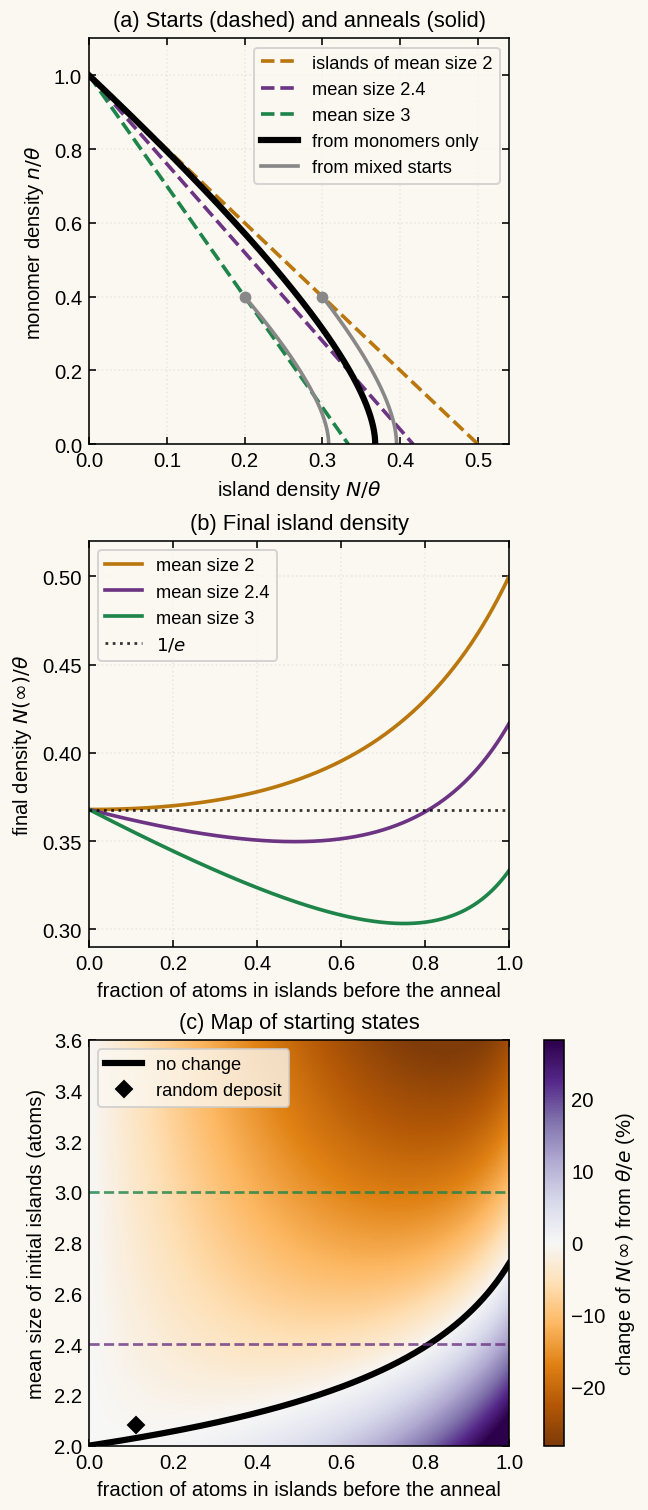

# Same ending, different start

Mean-field anneal of a cold deposit: monomers (density $n$) pair up or join islands (density $N$). Islands are stable and immobile, and all capture equally well. Coverage is $\theta$.

In (b), the purple curve dips below the dotted line, then climbs back through it. At that crossing, a deposit already full of islands ends with exactly as many as one of pure monomers. Why there?

## Idea: it joins the same anneal late

The rate equations know only $n$ and $N$, not how they arose. So the matching start should be a state that the monomer-only anneal passes through.

Test in (a): below the top-left corner, solid black meets dashed purple at $n/\theta$ just under 0.2. The fraction of atoms in islands is then $1-n/\theta$, just over 0.8. Back to (b), purple against dotted: same place.

## So the border in (c) is a trajectory

The black line in (c) must be the black path of (a), redrawn. Check its end: no monomers, $N/\theta\approx0.37$, mean size $1/0.37\approx2.7$. It fits at the right edge.

This also pictures the first-order cancellation for dimers. In (a), black leaves the corner along one of the dashed lines, because the first islands formed are dimers. A few dimers at the start are just a small head start.